Rate control and barrier error in silane growth on Si(111)

1. Model and conventions

I treat Si(111) at 650 °C as a model surface with a fixed number of equivalent sites. A fraction θ of them carries H, and the rest are bare. Silane adsorbs irreversibly on two bare sites. The later decomposition steps are fast, leave one Si atom in the crystal and put all four H atoms on the surface. Each new Si atom replaces the site it buries. H leaves as H₂, without readsorption, and the loss of H atoms is first order in θ.

Per site, the growth rate G (Si atoms per second) and the steady H balance are

G = A(1 − θ)²
A(1 − θ)² = kθ/4

with A = bP exp(−E_a/kB T) and k = ν exp(−E_d/kB T). Here P is the silane pressure, and b and ν are independent of temperature. The constant k counts H atoms, so H₂ leaves at the rate kθ/2.

2. Dimensional analysis

G, A and k are all inverse times, so G/k can depend only on one ratio, which I take as u = 4(A/k). The balance becomes u = θ/(1 − θ)². The right side rises from 0 to infinity as θ goes from 0 to 1, so there is one steady state for each u > 0. With q = √(1 + 4u), solving the quadratic gives

θ = (q − 1)/(q + 1)
G = A[2/(1 + q)]²

Barrier errors add two more groups. Let ε_a and ε_d be predicted minus true barriers, and let x_a = −ε_a/kB T and x_d = −ε_d/kB T. Prefactors, pressure and temperature are the same in the prediction and the truth. The ratio R = G(predicted)/G(true) then depends on u, x_a and x_d.

3. Sum rule

I define X_a = ∂ln G/∂ln A at fixed k, and X_d = ∂ln G/∂ln k at fixed A. The logarithm of the balance gives

d ln A − d ln k = [(1 + θ)/(1 − θ)] d ln θ

Since G = kθ/4, d ln G = d ln k + d ln θ. Hence

X_a = (1 − θ)/(1 + θ) = 1/q
X_d = 2θ/(1 + θ)
X_a + X_d = 1

Both factors are positive for 0 < θ < 1.

4. Bound for finite errors

I move from the true to the predicted constants along ln A + t x_a and ln k + t x_d, with t from 0 to 1. At each t,

d ln G/dt = X_a(t) x_a + X_d(t) x_d

By the sum rule this is a weighted mean of x_a and x_d. Integrating over t gives

min(x_a, x_d) ≤ ln R ≤ max(x_a, x_d)

If neither barrier error exceeds d in magnitude, then with δ = d/kB T

exp(−δ) ≤ R ≤ exp(δ)

No expansion in δ was used. Two equal errors of magnitude d reach the bound, because they multiply A and k by the same factor and leave θ unchanged.

5. Small and large u

For u ≪ 1, iterating θ = u(1 − θ)² gives

θ = u − 2u² + …
G = A(1 − 2u + …)
X_a = 1 − 2u + …

Adsorption controls growth, and G is proportional to P at leading order. For u ≫ 1, expanding q gives

θ = 1 − u^(−1/2) + 1/(2u) − …
G = (k/4)(1 − u^(−1/2) + …)
X_a = 1/(2√u) + …

Desorption controls growth, and the leading rate is independent of P.

There are two crossover marks. The leading rates A and k/4 meet at u = 1, where θ = (3 − √5)/2. The control factors are equal at θ = 1/3, which is u = 3/4. I use the second mark, because it decides how barrier errors combine.

6. Pressure and temperature

Since u is proportional to P, equal control falls at P_x = 3k/(16b exp(−E_a/kB T)). The local order of G in P is X_a.

For the temperature, −d ln G/d(1/kB T) gives the apparent activation energy

E_app = X_a E_a + X_d E_d

For E_d > E_a, heating lowers u. The two regimes are

u ≪ 1: E_app = E_a + 2u(E_d − E_a) + …
u ≫ 1: E_app = E_d − (E_d − E_a)/(2√u) + …

At fixed P, with 3ν > 16bP, equal control falls at

kB T_x = (E_d − E_a)/ln[3ν/(16bP)]

7. Small and large barrier errors

The second derivative of ln θ with respect to ln u is −2θ(1 − θ)/(1 + θ)³. To second order,

ln R = X_a x_a + X_d x_d − [θ(1 − θ)/(1 + θ)³](x_a − x_d)² + …

For equal errors the quadratic term vanishes. For opposite errors of magnitude d at θ = 1/3 the linear terms cancel, and ln R = −(3/8)δ² + …. Either assignment of the signs then lowers the predicted rate.

For large opposite errors I insert the limits of section 5:

x_a = δ, x_d = −δ: R = [exp(−δ)/θ][1 − exp(−δ)/√u + …]
x_a = −δ, x_d = δ: R = [exp(−δ)/(1 − θ)²][1 − 2u exp(−2δ) + …]

Both ratios fall to zero as δ grows. One assignment first rises: the first for u < 3/4, the second for u > 3/4. It turns where the shifted u equals 3/4, so

δ* = (1/2)|ln(4u/3)|
R_max = 2/[3√3 √θ (1 − θ)]

Here θ is the true coverage. Beyond δ*, a larger pair of opposite errors lowers the predicted rate.

8. Numbers for the setting

At 650 °C, kB T is 0.0796 eV. A barrier error of 0.05 eV gives δ = 0.629, so R lies between 0.533 and 1.87. These limits need no value of θ. If neither barrier error exceeds 7.58 meV in magnitude, R lies between 1/1.1 and 1.1 at any θ. The mark δ = 1 for the given error lies at 580 K.

To place the regimes I use assumed parameters: b = 1000 Pa⁻¹ s⁻¹, E_a = 0.5 eV, ν = 10¹⁵ s⁻¹ and E_d = 2.5 eV. The rates and crossovers below belong to this model. I take three silane pressures:

P (Pa) | u | θ | X_a | X_d | G (s⁻¹)
0.01 | 0.00332 | 0.00329 | 0.993 | 0.00657 | 0.0185
1 | 0.332 | 0.208 | 0.656 | 0.344 | 1.17
100 | 33.2 | 0.841 | 0.0865 | 0.914 | 4.72

Opposite errors of 0.05 eV give these ratios R:

P (Pa) | E_a too low, E_d too high | E_a too high, E_d too low
0.01 | 1.84 | 0.536
1 | 1.05 | 0.720
100 | 0.578 | 1.61

Equal control falls at P_x = 2.26 Pa for the set temperature, and at T_x = 894 K for P = 1 Pa. At that pressure E_app is 1.19 eV. The turning point δ* = 0.408 corresponds to an error of 0.0325 eV, with R_max = 1.07. The given error lies beyond it.

The plot below shows R against silane pressure for opposite barrier errors of 0.05 eV at 650 °C, with the assumed parameters held fixed. Each curve runs from near one bound to near the other as control passes from adsorption to desorption, and neither leaves the band between exp(−δ) and exp(δ). At P_x = 2.26 Pa both assignments of the errors give R below 1.

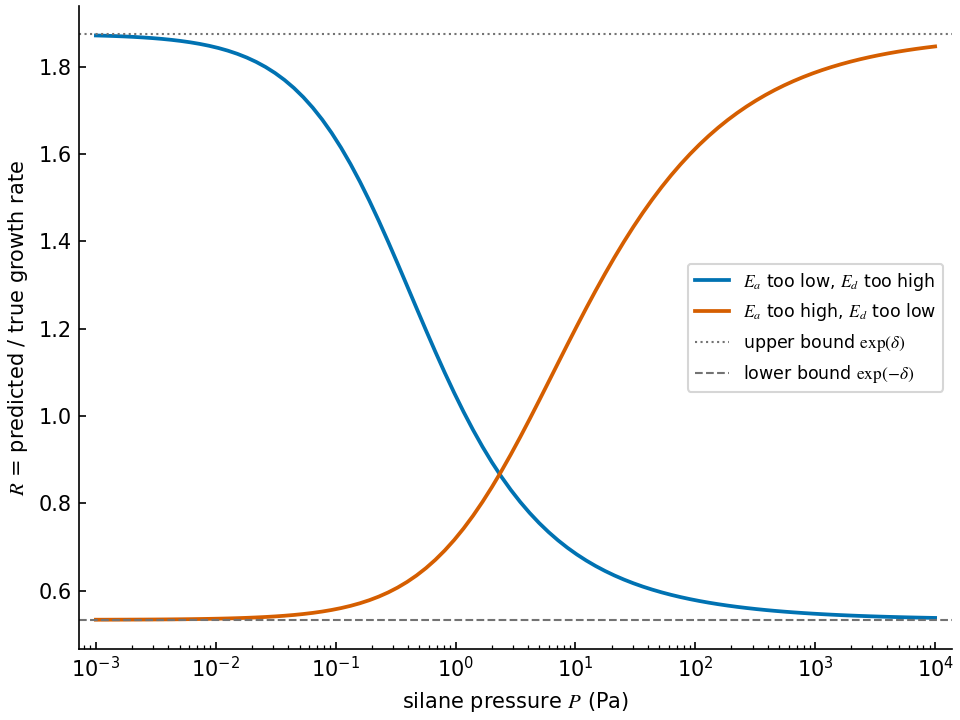

9. Changing the desorption order

If the loss of H atoms is kθⁿ with n > 0, and k is still an inverse time, the same differentiation gives

X_a = n(1 − θ)/[n(1 − θ) + 2θ]
X_d = 2θ/[n(1 − θ) + 2θ]

They are positive and sum to one, so integrating the weighted mean over t gives the same bound. For n = 2 they reduce to 1 − θ and θ, and equal control moves to θ = 1/2, u = 1. The desorption order therefore changes the crossover, while the limits exp(±d/kB T) stay in place.